Fluorescence decay with Poisson-distributed quenchers: the Infelta–Tachiya law

Premises and conventions

A fluorescent probe sits in a small host, such as a micelle, that also holds j = 0, 1, 2, … quenchers. Five premises define the model and the range of validity of its results.

(a) The hosts are identical and independent, and they keep their identity during the decay.

(b) Quenchers enter a host from the surrounding solution at a constant rate kin, whatever the value of j. Each quencher inside leaves independently at the rate kout. Entry and exit are in equilibrium before the excitation.

(c) A host contains at most one probe, which stays there during the decay. The probe, excited or not, has no effect on kin and kout.

(d) An excited probe decays at the rate k₀ + j kq. Here k₀ = 1/τ₀, τ₀ is the unquenched lifetime, and kq > 0 is the time-independent quenching rate per quencher. Quenching neither consumes the quencher nor changes the radiative rate constant krad of the probe.

(e) An instantaneous pulse at t = 0 excites the probes with a probability that is independent of j.

All these rate constants have the dimension 1/time. By (d), the emitted intensity is proportional to the number of probes still excited. I(t) denotes the intensity divided by its value at t = 0, so it equals the probability that an excited probe survives to the time t. The tail of a decay is the single exponential whose ratio to I(t) tends to 1 at long times. The amplitude of the tail is the value of this exponential at t = 0.

Problem 1. The occupancy of a host

Find the equilibrium probability pⱼ that a host holds j quenchers, and find the mean of j.

Solution. A host passes from j to j + 1 at the rate kin. It passes back at the rate (j + 1) kout, because any of its j + 1 quenchers can leave. In equilibrium the summed probability of the occupancies 0 to j is constant, so the two flows across the step between j and j + 1 balance:

kin pⱼ = (j + 1) kout pⱼ₊₁.

Predict: each step up multiplies the probability by a constant divided by j + 1. Which distribution results?

Write n = kin/kout and take n > 0. Repeating the step gives pⱼ = p₀ nʲ/j!. The sum of nʲ/j! over all j is exp(n), so normalisation yields the Poisson distribution

pⱼ = exp(−n) nʲ/j!.   (1)

Its generating function, with an auxiliary variable s and the sum running over all j ≥ 0, is

g(s) = Σ sʲ pⱼ = exp[n(s − 1)].   (2)

The mean of j is dg/ds at s = 1, which equals n. Thus n is the mean occupancy, and a fraction exp(−n) of the hosts holds no quencher. By (c) and (e), the hosts whose probes have just been excited have this same distribution.

Problem 2. Immobile quenchers

Call the quenchers immobile in the limit where kin and kout tend to zero at fixed n, so that each host keeps its j during the decay. Find the decay I_imm(t) and its tail.

Solution. A probe with j quenchers survives with the probability exp[−(k₀ + j kq)t].

Predict: should you average the rate over j, or the survival probability?

The intensities of the hosts add, so the survival probability is the quantity to average. The sum is the generating function (2) at s = exp(−kq t), multiplied by exp(−k₀t):

I_imm(t) = Σ pⱼ exp[−(k₀ + j kq)t] = exp{−k₀t − n[1 − exp(−kq t)]}.   (3)

At long times exp(−kq t) tends to zero, which leaves the tail

exp(−n) exp(−t/τ₀).   (4)

This is the j = 0 term of the sum. For immobile quenchers the tail has the unquenched lifetime, and its amplitude exp(−n) is the fraction of quencher-free hosts.

Problem 3. Quenchers that come and go

Let Pⱼ(t) be the probability that a probe excited at t = 0 is still excited at the time t and that its host then holds j quenchers. Write the rate equations for the Pⱼ and combine them into one equation.

Solution. State j gains by an entry into state j − 1 and by an exit from state j + 1. It loses by entry, by exit, by unquenched decay and by quenching.

Predict: does quenching also supply a gain term to any Pⱼ?

It does not, because a quenched probe has left the excited population. Therefore

dPⱼ/dt = kin Pⱼ₋₁ + (j + 1) kout Pⱼ₊₁ − (k₀ + kin + j kout + j kq) Pⱼ,   (5)

with P₋₁ = 0 and Pⱼ(0) = pⱼ. Define G(s, t) = Σ sʲ Pⱼ(t), so that I(t) = G(1, t). The occupancy of the hosts, counted regardless of the state of the probe, stays in equilibrium. Hence 0 ≤ Pⱼ ≤ pⱼ, and the series converges for every s and may be differentiated term by term.

Multiply (5) by sʲ and sum over j. Shifting the index where needed gives

Σ sʲ Pⱼ₋₁ = sG,
Σ (j + 1) sʲ Pⱼ₊₁ = ∂G/∂s,
Σ j sʲ Pⱼ = s ∂G/∂s.

With the abbreviation A₄ = kq + kout, the infinite set of equations becomes

∂G/∂t = [kin(s − 1) − k₀] G + (kout − A₄s) ∂G/∂s.   (6)

The initial condition is G(s, 0) = exp[n(s − 1)].

Problem 4. The occupancy around the surviving probes

Solve (6), and find the mean number m(t) of quenchers in the hosts whose probes are still excited.

Solution. For immobile quenchers, Pⱼ(t) = pⱼ exp[−(k₀ + j kq)t]. As a function of j this is proportional to [n exp(−kq t)]ʲ/j!, a Poisson distribution with a falling mean.

Predict: which trial form for G does this suggest when exchange is allowed?

Try a Poisson generating function with an unknown mean, multiplied by the survival probability:

G(s, t) = I(t) exp[m(t)(s − 1)],   (7)

with I(0) = 1 and m(0) = n. Then ∂G/∂s = mG and ∂G/∂t = [d(ln I)/dt + (s − 1) dm/dt] G. Insert these in (6), divide by G, and use kout − A₄s = −kq − A₄(s − 1):

d(ln I)/dt + (s − 1) dm/dt = −k₀ − kq m + (s − 1)(kin − A₄m).

Both sides are linear in s − 1. They agree for every s if

dm/dt = kin − A₄m,   (8)
d(ln I)/dt = −(k₀ + kq m).   (9)

Equation (8) describes relaxation at the rate A₄ towards kin/A₄ = n kout/A₄. The initial excess over this value is n − n kout/A₄ = n kq/A₄, so

m(t) = n kout/A₄ + (n kq/A₄) exp(−A₄t).   (10)

To see that the solution is unique, follow a curve s(t) with ds/dt = A₄s − kout. Along it, (6) reduces to the ordinary linear equation dG/dt = [kin(s − 1) − k₀]G. Traced backwards from any point with 0 ≤ s ≤ 1, the curve moves towards s = kout/A₄ and reaches t = 0 within that interval. The initial condition therefore fixes G throughout the interval.

The survivors thus keep a Poisson distribution. Its mean falls although no quencher is consumed, because probes in crowded hosts leave the excited population sooner.

Problem 5. The decay law

Find I(t), and interpret the decay rate of its tail.

Solution. Equation (9) says that the instantaneous decay rate is k₀ plus kq times the mean occupancy around the survivors.

Predict: m(t) contains a constant and a decaying exponential. What does each contribute to ln I?

The constant contributes a term linear in t, and the exponential contributes a term that levels off. Inserting (10) in (9) and integrating from 0 to t gives

ln I = −(k₀ + n kout kq/A₄)t − (n kq²/A₄²)[1 − exp(−A₄t)].

This is the Infelta–Tachiya law:

I(t) = exp{−A₂t − A₃[1 − exp(−A₄t)]},   (11)

A₂ = 1/τ₀ + n kout kq/A₄,
A₃ = n kq²/A₄²,
A₄ = kq + kout.   (12)

A₂ and A₄ are rates, and A₃ is a pure number. The tail is exp(−A₃) exp(−A₂t), with the lifetime 1/A₂ and the amplitude exp(−A₃).

Since n kout = kin, the excess of the tail rate over k₀ is kin × kq/A₄. The first factor is the rate at which quenchers arrive. The second is the probability that quenching comes first when it competes with the exit of that quencher, because the integral of kq exp(−A₄t) over all t ≥ 0 is kq/A₄.

Problem 6. Limits and bounds

At fixed n and kq, find the initial decay rate and the limits of slow and fast exchange. Then decide whether exchange raises or lowers I(t).

Solution. Differentiating (11) at t = 0 gives the initial rate

A₂ + A₃A₄ = k₀ + n kq(kout + kq)/A₄ = k₀ + n kq.   (13)

It is independent of kout, in agreement with (9) and m(0) = n.

For kout → 0, the constants become A₂ = k₀, A₃ = n and A₄ = kq, which reproduces (3) and the tail (4). For kout → ∞, A₃ tends to zero and A₂ tends to k₀ + n kq. The decay is then a single exponential with the averaged rate.

Predict: for kout > 0 we have A₃ < n, so the tail amplitude exceeds exp(−n). Does the decay curve lie above the immobile one?

Take kout > 0 and t > 0. Equation (10) gives m < n. Rewriting (8) as dm/dt = −kq m + kout(n − m) gives

d[m exp(kq t)]/dt = kout(n − m) exp(kq t) > 0.

Hence n exp(−kq t) < m < n, where the lower bound is the mean for immobile quenchers. Integrating (9) with each bound gives

exp[−(k₀ + n kq)t] < I(t) < I_imm(t).   (14)

Exchange lowers the curve at every t > 0, because it restores quenchers to the hosts of the survivors. The larger amplitude belongs to a steeper tail extrapolated back to t = 0.

Problem 7. From the curve back to the model

Suppose that τ₀ is known from a sample without quencher, and that a decay curve has supplied A₂, A₃ and A₄. Find kq, kout and n.

Solution. Form the two rates

B = A₂ − 1/τ₀ = n kq kout/A₄,
C = A₃A₄ = n kq²/A₄.

Predict: which combination of B and C is free of n?

Their ratio is B/C = kout/kq. The sum kq + kout is A₄, so the ratio fixes both rate constants. It also gives A₄/kq = 1 + B/C, which converts A₃ into n:

kq = A₄C/(B + C),
kout = A₄B/(B + C),
n = A₃(1 + B/C)².   (15)

If the tail has the unquenched lifetime, then B = 0 and n = A₃. If the tail is shorter-lived, then B > 0 and A₃ is smaller than n.

Problem 8. The fluorescence yield

Find the ratio of the quantum yield Φ to its value Φ₀ without quencher. For immobile quenchers, decide whether ln(Φ₀/Φ) equals n.

Solution. The yield is krad times the integral of I(t) over all t ≥ 0, and Φ₀ = krad τ₀. Expand the factor exp[A₃ exp(−A₄t)] of (11) in its power series, with r = 0, 1, 2, …:

I(t) = exp(−A₃) Σ (A₃ʳ/r!) exp[−(A₂ + rA₄)t].

The decay is a sum of exponentials with equally spaced rates and Poisson weights of mean A₃. All terms are positive, so they may be integrated one by one:

Φ/Φ₀ = exp(−A₃) Σ A₃ʳ/[r! (A₂ + rA₄)τ₀].   (16)

Predict: for immobile quenchers, do the quencher-free hosts supply all of the light?

In that limit (16) becomes

Φ/Φ₀ = Σ pⱼ/(1 + j kq τ₀).   (17)

The j = 0 term is exp(−n). The occupied hosts add a positive amount, so ln(Φ₀/Φ) < n. Their contribution is less than 1/(1 + kq τ₀), so ln(Φ₀/Φ) tends to n as kq τ₀ → ∞.

Problem 9. Pyrene and an alkylpyridinium quencher in micelles

Represent pyrene with an alkylpyridinium quencher in sodium dodecyl sulfate micelles by a model that obeys (a) to (e). Let the surfactant in excess of a free concentration cf form micelles of N molecules each. Let kin = k₊cw, where cw is the concentration of quencher in the water and k₊ is a second-order entry constant. All concentrations refer to the total volume of the solution, and 1 mol/m³ = 1 mmol/L.

The following parameters are assumed, so the results belong to the model and are not measured properties of these substances:

unquenched lifetime τ₀ = 200 ns,
quenching constant kq = 0.03 ns⁻¹,
exit constant kout = 0.002 ns⁻¹,
entry constant k₊ = 1.0 × 10⁷ m³/(mol s),
aggregation number N = 60,
free surfactant concentration cf = 8 mol/m³.

A sample contains surfactant at the total concentration cS = 50 mol/m³ and quencher at cQ = 1.2 mol/m³. Find n, the decay and the yield. Compare them with those for immobile quenchers at the same n.

Solution. The concentration of micelles is cM = (cS − cf)/N = 0.700 mol/m³.

Predict: is n equal to cQ/cM?

It is smaller, because part of the quencher is in the water. Problem 1 gives n = Kcw with K = k₊/kout = 5 m³/mol. The balance cQ = cw + n cM then becomes

cQ/n = 1/K + (cS − cf)/N.   (18)

Hence n = 1.333, and the fraction of quencher inside micelles is f = n cM/cQ = 0.778. Equations (12) give

A₂ = 0.007500 ns⁻¹,
A₃ = 1.172,
A₄ = 0.03200 ns⁻¹.

Predict: which tail has the longer lifetime, and which has the larger amplitude?

With exchange, the tail has the lifetime 1/A₂ = 133 ns and the amplitude exp(−A₃) = 0.310. For immobile quenchers it has the longer lifetime τ₀ = 200 ns and the smaller amplitude exp(−n) = 0.264. By (13), both curves start with the decay rate 0.0450 ns⁻¹. Equations (10), (11) and (3) give these values:

t = 20 ns: m = 0.742, I = 0.495, I_imm = 0.496
t = 50 ns: m = 0.336, I = 0.270, I_imm = 0.276
t = 100 ns: m = 0.134, I = 0.153, I_imm = 0.171
t = 400 ns: m = 0.0833, I = 0.0154, I_imm = 0.0357

The mean occupancy around the survivors falls towards n kout/A₄ = 0.0833, and this remainder shortens the lifetime of the tail. Equation (16) gives Φ/Φ₀ = 0.272, while (17) gives 0.339 for immobile quenchers. Exchange lowers the yield, as the integral of (14) requires.

The inequality I(t) < I_imm(t) in (14) holds even though exchange gives the tail the larger amplitude. The figure shows the decays (11) and (3) with their tails on a logarithmic scale, for n = 1.333, τ₀ = 200 ns, kq = 0.03 ns⁻¹ and, with exchange, kout = 0.002 ns⁻¹. The two decays start with the same slope and then separate without crossing, whereas their straight tails do cross: the steeper one extrapolates back to 0.310 at t = 0, above the value 0.264 for immobile quenchers.

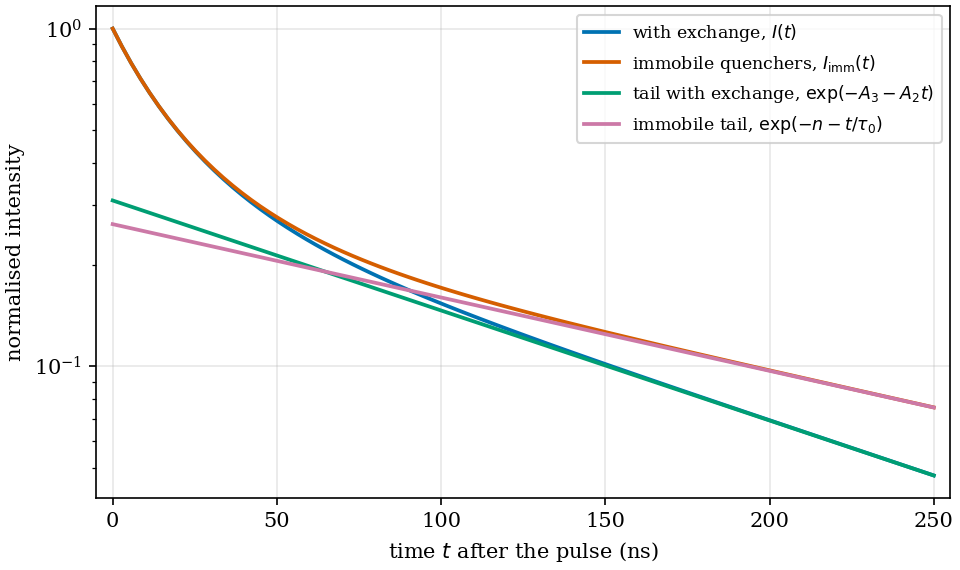

Problem 10. Recovering the aggregation number

Treat the decay constants of Problem 9 as readings, with τ₀, cf and the total concentrations known. A second model sample has the surfactant concentration cS′ = 100 mol/m³, with the same cQ and the same assumed parameters. Its decay has A₂′ = 0.006298 ns⁻¹, A₃′ = 0.6085 and an unchanged A₄.

First find the apparent aggregation number N_app that the first sample gives if every quencher is taken to be immobile and inside a micelle. Then recover N with exchange included.

Solution. The first treatment identifies A₃ with the occupancy and cQ/A₃ with the micelle concentration. It gives

N_app = A₃(cS − cf)/cQ = 41.0.

Predict: two effects have been left out, exchange during the decay and quencher in the water. Do their errors cancel or reinforce each other?

Insert A₃ = n kq²/A₄² and cS − cf = N cM to obtain

N_app/N = f (kq/A₄)².   (19)

Both factors are below 1, so the errors reinforce each other. Here f = 0.778 and (kq/A₄)² = 0.879, with the product 0.684.

To include exchange, apply (15). The first sample has B = 0.00250 ns⁻¹ and C = 0.0375 ns⁻¹. These return kq = 0.0300 ns⁻¹, kout = 0.00200 ns⁻¹ and n = 1.333. The second sample has B′ = 0.00130 ns⁻¹ and C′ = 0.0195 ns⁻¹, which return n′ = 0.6923.

Predict: how can the two occupancies remove the unknown K?

By (18), cQ/n is a linear function of cS with the slope 1/N. Subtracting the equations of the two samples removes both K and cf:

N = (cS′ − cS)/(cQ/n′ − cQ/n) = 60.

Equation (18) for the first sample then gives K = 5 m³/mol, and k₊ = K kout = 1.0 × 10⁷ m³/(mol s). The two decays thus return the aggregation number and the quenching, exit and entry constants of the model.